# Yield penalty of blind partitioning under clustered defects

## Result

A planar die of critical area $A$ is split into $N\ge 2$ equal tiers, which come from independent wafers and are stacked untested. With mean fatal-defect density $D>0$ and clustering parameter $\alpha$, the yields are

$$Y_{\text{planar}}=\left(1+\frac{DA}{\alpha}\right)^{-\alpha},\qquad Y_{\text{stack}}=\left(1+\frac{DA}{N\alpha}\right)^{-N\alpha}.$$

For every finite $\alpha>0$, $Y_{\text{stack}}<Y_{\text{planar}}$. The difference vanishes in the Poisson limit $\alpha\to\infty$, where both yields tend to $e^{-DA}$, and in the opposite limit $\alpha\to0$, where both tend to 1.

**Premises**

- One fatal defect in any tier kills the device; there is no repair.
- The local defect density $\Lambda$ is uniform over a die or tier. At given $\Lambda$, the defect count is Poisson distributed.
- $\Lambda$ follows a gamma distribution with mean $D$ and shape $\alpha$, the same for every wafer. Its relative standard deviation is $1/\sqrt{\alpha}$.
- Tiers in one stack have independent values of $\Lambda$.
- Splitting adds no critical area, and bonding causes no loss.

**Model setting.** A mature process has $DA=$ 0.1, and the die is split into $N=$ 2 tiers. Weak clustering is represented by an assumed $\alpha=$ 10, which makes the relative standard deviation of the density 0.316.

## Wrong attempt

**This derivation is wrong and so is its answer.**

1. Each tier has area $A/N$.
2. The yield of one tier is therefore $y=(1+DA/(N\alpha))^{-\alpha}$.
3. The device is made of these smaller dies, so it has their yield:

$$Y_{\text{wrong}}=\left(1+\frac{DA}{N\alpha}\right)^{-\alpha}.$$

In the model setting this gives 95.135 %, against 90.529 % for the planar die. Partitioning appears to raise the yield.

## Symptom

Let $\alpha\to\infty$. The wrong formula then tends to $e^{-DA/N}$. In this limit defects fall independently at the fixed density $D$, and the device works only if its whole critical area $A$ is free of them. The probability of that is $e^{-DA}$, however the area is divided. The wrong formula has lost the defects of $N-1$ tiers.

## Faulty line

Line 3 is at fault. Lines 1 and 2 hold, but $y$ is the probability that one chosen tier works, whereas the device needs all $N$ to work.

The quantity $y$ does have a meaning when tiers are sorted. Suppose a perfect test removes bad tiers and any good tiers can be combined. Out of a large number $M$ of tiers processed for each level, about $My$ survive per level and form about $My$ working devices. The smaller die then earns its gain through the sorting. Without sorting, a bad tier takes its good partners with it.

## Mended derivation

**Yield of one area.** For a die or tier of area $a$, the probability of no defect at density $\lambda$ is $e^{-\lambda a}$. Averaging over the gamma distribution gives

$$Y(a)=\int_0^\infty \frac{(\alpha/D)^\alpha\lambda^{\alpha-1}e^{-\alpha\lambda/D}}{\Gamma(\alpha)}\,e^{-\lambda a}\,d\lambda=\left(1+\frac{Da}{\alpha}\right)^{-\alpha}.$$

Setting $a=A$ gives $Y_{\text{planar}}$; setting $a=A/N$ gives $y$.

**Yield of the stack.** The tiers are independent and unselected, so their probabilities multiply:

$$Y_{\text{stack}}=y^N=\left(1+\frac{DA}{N\alpha}\right)^{-N\alpha}.$$

**Sign of the change.** Bernoulli's inequality, $(1+u)^N>1+Nu$ for $u>0$ and $N\ge2$, with $u=DA/(N\alpha)$ gives

$$\left(1+\frac{DA}{N\alpha}\right)^N>1+\frac{DA}{\alpha}.$$

Raising both sides to the power $-\alpha$ reverses the inequality, so $Y_{\text{stack}}<Y_{\text{planar}}$.

The penalty comes from lost correlation. In the planar die all $N$ portions share one $\Lambda$, so clean portions tend to occur together. Blind stacking mixes portions with independent densities.

The clustering parameter $\alpha$ is varied in the plot of the three yields, with $DA=$ 0.1 and $N=$ 2 held fixed. The correct stack yield lies below the planar yield, with the widest gap at intermediate $\alpha$; the two curves approach each other towards both ends. The wrong formula lies above the planar yield throughout and misses the Poisson limit at large $\alpha$.

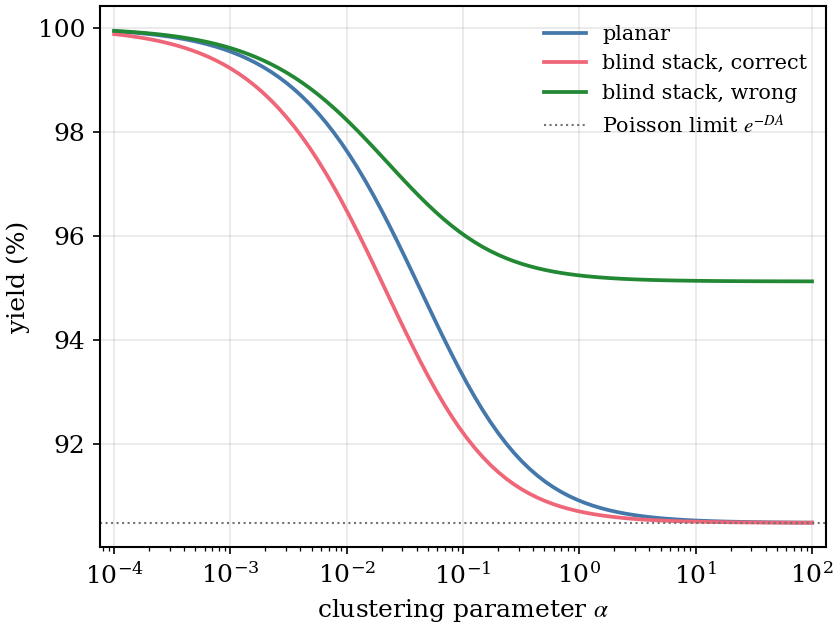

**Small $DA$.** Expansion at fixed $\alpha$ and $N$ gives

$$Y_{\text{planar}}-Y_{\text{stack}}=\frac{(DA)^2}{2\alpha}\left(1-\frac1N\right)+O\big((DA)^3\big),$$

$$Y_{\text{wrong}}-Y_{\text{stack}}=DA\left(1-\frac1N\right)+O\big((DA)^2\big).$$

The true penalty is of second order in $DA$, while the error of the slip is of first order.

## Size of the error

| Quantity in the model setting | Value |
|---|---|
| Planar yield | 90.529 % |
| Blind stack, correct | 90.506 % |
| Blind stack, wrong | 95.135 % |
| True penalty, planar minus correct stack | 0.0224 percentage points |
| Error, wrong minus correct stack | 4.63 percentage points |

The slip overstates the stack yield by 5.11 % of its correct value. Its error is 207 times the true penalty, and it turns that penalty into an apparent gain of 4.61 percentage points.